# Notes: sticking probability of F radicals from floor rates in a deep silicon via

I want two numbers for fluorine radicals etching the floor of a via 5 µm wide and up to 50 µm deep: the sticking probability $S$ on the floor and the etch rate $v_0$ that an open silicon surface would have under the same gas. The data are floor etch rates at five depths.

## Premises

- The via is a circular cylinder of diameter $d$, radius $a=d/2$ and depth $L$. I write $\ell=L/a$.
- Radicals collide with surfaces and not with each other inside the via (free-molecular flow).
- The side wall is inert. Every radical that hits it leaves again with a cosine distribution of directions.
- A radical that hits the floor reacts with probability $S$. Otherwise it leaves with a cosine distribution. I treat the flux leaving the floor as uniform over the floor.
- The flux $\Gamma_t$ entering the mouth is uniform, has a cosine distribution and equals the flux onto an open surface.
- Each reacted radical removes the same volume of silicon on the floor and on the open surface, and $S$ is the same on both.
- The floor moves slowly enough for the radical flux to be steady at each depth.

The transmission probability $K$ is the chance that a radical entering one end of the open-ended cylinder leaves through the other end. Both ends are alike, so the same $K$ holds for radicals leaving the floor towards the mouth.

## Flux balance at the floor

Let $\Gamma_b$ be the flux incident on the floor. It has two parts. Radicals from the mouth arrive with probability $K$. Radicals reflected by the floor, a flux $(1-S)\Gamma_b$, fail to escape with probability $1-K$ and come back:

$$\Gamma_b=K\Gamma_t+(1-K)(1-S)\Gamma_b .$$

Since $1-(1-K)(1-S)=K+S-KS$,

$$\frac{\Gamma_b}{\Gamma_t}=\frac{K}{K+S-KS}.$$

The reacted flux is $S\Gamma_b$ on the floor and $S\Gamma_t$ on the open surface. Their ratio is the ratio of etch rates:

$$R=\frac{v}{v_0}=\frac{S\Gamma_b}{S\Gamma_t}=\frac{K}{K+S-KS}.$$

This is the Coburn–Winters relation. Two limits fix its meaning: $R\to1$ for $S\to0$ at fixed $K>0$, because radicals then bounce until the floor sees the full mouth flux, and $R=K$ for $S=1$, because then each radical has one chance.

For the inversion I take the reciprocal:

$$\frac1R=1+S\,x,\qquad x=\frac1K-1 .$$

So $1/v$ is a straight line in $x$, with intercept $1/v_0$ and slope $S/v_0$. One floor rate cannot separate the two unknowns. Two different depths can, and five leave three degrees of freedom for a test.

## Transmission probability of the cylinder

I need $K(\ell)$ before I can use the line. Lengths in this section are in units of $a$.

For cosine emission, the fraction of radicals that fly directly from one disc of radius 1 to an equal coaxial disc at distance $x$ is the view factor

$$F(x)=1+\frac{x^2}{2}-\frac{x}{2}\sqrt{x^2+4}.$$

(In this section $x$ is a position along the axis.) Define

$$g(x)=-F'(x)=\frac{x^2+2}{\sqrt{x^2+4}}-x .$$

A radical that passes the disc at $x$ but not the one at $x+dx$ has hit the wall in between, so $g(x)\,dx$ is the probability of a first wall hit there. Reciprocity, with areas $\pi$ for the disc and $2\pi\,dx$ for the wall ring, gives $\tfrac12 g(x)$ for a direct flight from the wall to a disc at distance $x$. One more derivative gives the probability density $\tfrac12F''(|x-x'|)$ for flights from wall to wall.

Let $w(x)$ be the probability that a radical leaving the wall at $x$ finally exits at the far end $\ell$. Then

$$2w(x)-\int_0^\ell F''(|x-x'|)\,w(x')\,dx'=g(\ell-x),$$

$$K=F(\ell)+\int_0^\ell g(x)\,w(x)\,dx .$$

The two ends are equivalent, so $w(x)+w(\ell-x)=1$. I adopt a linear profile with this symmetry as a further premise of the model:

$$w=\tfrac12+b\,u,\qquad u=x-\tfrac{\ell}{2}.$$

I fix $b$ by requiring the integral equation to hold after multiplication by $u$ and integration over the wall. The constant part of $w$ is handled by

$$2-\int_0^\ell F''(|x-x'|)\,dx'=g(x)+g(\ell-x),$$

which follows from $F'(0)=-1$. What remains is $bC=P$ with

$$P=\int_0^\ell\left(\tfrac{\ell}{2}-x\right)g(x)\,dx,$$

$$C=\int_0^\ell u\left[2u-\int_0^\ell F''(|x-x'|)\,u'\,dx'\right]dx .$$

To reduce $C$, I write $uu'=\tfrac12(u^2+u'^2)-\tfrac12(u-u')^2$ and use the previous identity again:

$$C=2\int_0^\ell u^2g\,dx+\int_0^\ell(\ell-y)\,y^2F''(y)\,dy .$$

With $F''=-g'$, integration by parts turns the second integral into $\int_0^\ell(2\ell y-3y^2)\,g\,dy$; the boundary terms vanish. The sum is

$$C=\int_0^\ell\left(\tfrac{\ell^2}{2}-y^2\right)g(y)\,dy .$$

Both integrals are elementary:

$$P=\frac{\ell^3+(8-\ell^2)\sqrt{\ell^2+4}-16}{12},$$

$$C=\frac{\ell\sqrt{\ell^2+4}}{2}-2\,\mathrm{arsinh}\frac{\ell}{2}.$$

Inserting the linear profile in the expression for $K$, with $\int_0^\ell g\,dx=1-F(\ell)$ and $\int_0^\ell g\,u\,dx=-P$, gives

$$K(\ell)=\frac{1+F(\ell)}{2}-\frac{P^2}{C}.$$

As a check on the linear profile I cut the wall of the 10 µm deep via into 20 rings, let each ring re-emit uniformly over its height, and solve the resulting linear equations without assuming any profile along the wall. The two values of $K$ agree within 1 %. Adding a partly reflecting floor to the same ring equations reproduces the Coburn–Winters ratio formed with the ring value of $K$.

## The data

The following readings are made for this exercise and rounded as measured rates would be. Each rate comes from a short etch step about the stated depth, so I assign it to that depth. The standard error is 0.8 nm/s for every rate, and the errors are independent. I take the depths as exact. The width is 5 µm with a standard error of 0.1 µm, common to all depths.

From here on, $x$ again means $1/K-1$.

| Depth (µm) | Floor rate $v$ (nm/s) | $K$ | $x=1/K-1$ |
|---:|---:|---:|---:|
| 10 | 82.9 | 0.357 | 1.80 |
| 20 | 70.1 | 0.225 | 3.44 |
| 30 | 62.9 | 0.166 | 5.03 |
| 40 | 55.2 | 0.132 | 6.59 |
| 50 | 51.1 | 0.109 | 8.14 |

An open-surface reading under the same gas, 100.4 nm/s with the same standard error, stays out of the fit. I use it afterwards as a test.

## Inversion

Put $y_k=1/v_k$, $\alpha=1/v_0$ and $\beta=S/v_0$. The model is $y=\alpha+\beta x$. To first order an error $\delta v_k$ gives $\delta y_k=-\delta v_k/v_k^2$, so the reciprocal rates do not have equal errors. With the rate error $\sigma$, the weights are

$$W_k=\frac{v_k^4}{\sigma^2}.$$

I hold these weights fixed and minimise

$$\chi^2=\sum_kW_k\,(y_k-\alpha-\beta x_k)^2 .$$

With the sums $W_0=\sum W_k$, $W_x=\sum W_kx_k$, $W_{xx}=\sum W_kx_k^2$, $W_y=\sum W_ky_k$ and $W_{xy}=\sum W_kx_ky_k$, setting both derivatives to zero gives

$$\alpha=\frac{W_{xx}W_y-W_xW_{xy}}{\Delta},\qquad
\beta=\frac{W_0W_{xy}-W_xW_y}{\Delta},$$

$$\Delta=W_0W_{xx}-W_x^2 .$$

The parameters follow as $v_0=1/\alpha$ and $S=\beta/\alpha$. The common factor $\Delta$ cancels in $S$, and so does $\sigma$: the size of the rate error does not move the estimate.

The result is

- $S=$ 0.122,
- $v_0=$ 101 nm/s.

The fitted rates, in order of increasing depth, are 82.5, 70.9, 62.4, 55.8 and 50.5 nm/s. The minimum is $\chi^2=$ 2.78. For a correct linear model with correct errors its expected value is 3, the number of readings minus the number of parameters. The value lies below that, so the residuals give me no reason to reject the model.

## How the rate errors carry through

Both $\alpha$ and $\beta$ are linear in the $y_k$:

$$\frac{\partial\alpha}{\partial y_k}=\frac{W_k(W_{xx}-W_xx_k)}{\Delta},\qquad
\frac{\partial\beta}{\partial y_k}=\frac{W_k(W_0x_k-W_x)}{\Delta}.$$

The variance of $y_k$ is $1/W_k$. Summing the products of the derivatives with these variances gives

$$\mathrm{var}\,\alpha=\frac{W_{xx}}{\Delta},\qquad
\mathrm{var}\,\beta=\frac{W_0}{\Delta},\qquad
\mathrm{cov}(\alpha,\beta)=-\frac{W_x}{\Delta}.$$

For small errors $\delta S=v_0(\delta\beta-S\,\delta\alpha)$ and $\delta v_0=-v_0^2\,\delta\alpha$. Therefore

$$\sigma_S=v_0\sqrt{\frac{W_0+2SW_x+S^2W_{xx}}{\Delta}},\qquad
\sigma_{v_0}=v_0^2\sqrt{\frac{W_{xx}}{\Delta}}.$$

The covariance term adds to $\sigma_S$: an intercept that is too low comes with a slope that is too high, and both raise $S$.

The numbers are $\sigma_S=$ 0.0058 and $\sigma_{v_0}=$ 1.6 nm/s. The same small-error expressions give the correlation between the two parameters,

$$\rho=\frac{W_x+SW_{xx}}{\sqrt{W_{xx}\,(W_0+2SW_x+S^2W_{xx})}},$$

which is 0.94 here. It is positive, so an overestimate of the open rate goes with an overestimate of the sticking probability.

## How the width error carries through

The width enters through $\ell=2L/d$ and shifts all five $x_k$ together. More readings at the same assumed width do not average this error away.

A simple case shows the direction. If all $x_k$ are multiplied by a factor $c$, the fitted line keeps its intercept and its slope is divided by $c$. So $S$ becomes $S/c$ and $v_0$ stays. A wider via has smaller $\ell$, larger $K$ and smaller $x$, and the inferred $S$ rises.

The actual shifts are not exactly proportional to $x_k$, so I repeat the fit with the width raised by its standard error, leaving the rates and weights unchanged. The sticking probability moves by 0.0023. This is smaller than $\sigma_S$ from the rate readings. The width error is independent of the rate errors, so I add the two contributions in quadrature:

$$\sigma_{\rm tot}=\sqrt{\sigma_S^2+(\delta S_d)^2}.$$

This gives $S=$ 0.122 ± 0.0062.

## Test with the reading held back

The fit predicts an open-surface rate of 101 ± 1.6 nm/s from floor rates alone. The reading is 100.4 ± 0.8 nm/s. The difference is 0.29 nm/s, less than the combined standard error of 1.8 nm/s. The extrapolation to $x=0$ passes.

This extrapolation follows the fitted line $1/v=\alpha+\beta x$ back to its intercept, plotted here for a via width of 5 µm with the fitted $S=$ 0.122 and $v_0=$ 101 nm/s. The five floor readings lie close to the line, and the open-surface reading, which took no part in the fit, falls almost on the intercept.

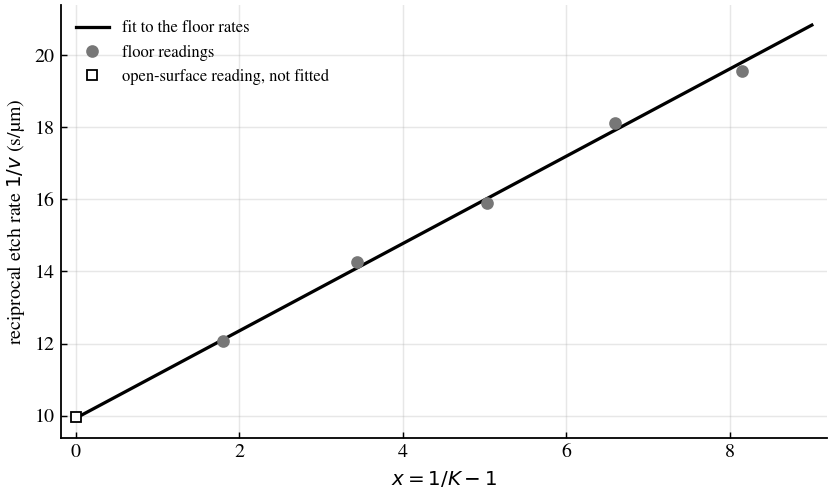

The open reading also allows an estimate from a single depth. With $R=v/v_{\rm open}$,

$$S=\frac{1/R-1}{x}.$$

At fixed $x$, differentiation gives $\delta S=-\delta R/(xR^2)$. Dividing by $S$,

$$\frac{|\delta S|}{S}=\frac{1}{1-R}\,\frac{|\delta R|}{R},\qquad
\frac{\sigma_R}{R}=\sqrt{\left(\frac{\sigma}{v}\right)^2+\left(\frac{\sigma}{v_{\rm open}}\right)^2}.$$

The factor $1/(1-R)$ diverges as $R\to1$. For a given relative error of $R$, the relative error of $S$ therefore grows without bound as the floor rate approaches the open rate.

| Depth used (µm) | $R$ | $S$ | Standard error of $S$ |
|---:|---:|---:|---:|
| 10 | 0.826 | 0.117 | 0.00840 |
| 50 | 0.509 | 0.118 | 0.00424 |

The deep reading has the smaller error of the two, although its rate has the larger relative error: the amplification factor falls by more than the relative error of $R$ grows. Each single-depth estimate differs from the five-depth fit by less than its own standard error. These comparisons test consistency and are not independent measurements, since the floor readings are shared with the fit.

## What the inferred parameters imply

At 50 µm the fitted model gives $R=$ 0.502. At fixed width, the error of $S$ from the rate readings carries into this ratio as

$$\sigma_R=x\,R^2\,\sigma_S,$$

which is 0.012.

The floor rate is half the open rate when $Sx=1$, that is, when $K=S/(1+S)$. For the inferred $S$ and a width of 5 µm this happens at a depth of 50.4 µm.

The time to deepen the via from $L_1$ to $L_2$ follows from $dL/dt=v$:

$$t=\frac{1}{v_0}\int_{L_1}^{L_2}\left[1+S\left(\frac{1}{K(2L/d)}-1\right)\right]dL .$$

From 10 µm to 50 µm this is 640 s. At the constant open-surface rate the same distance would take 397 s. The difference is the time cost of the lower radical flux onto the floor than onto an open surface.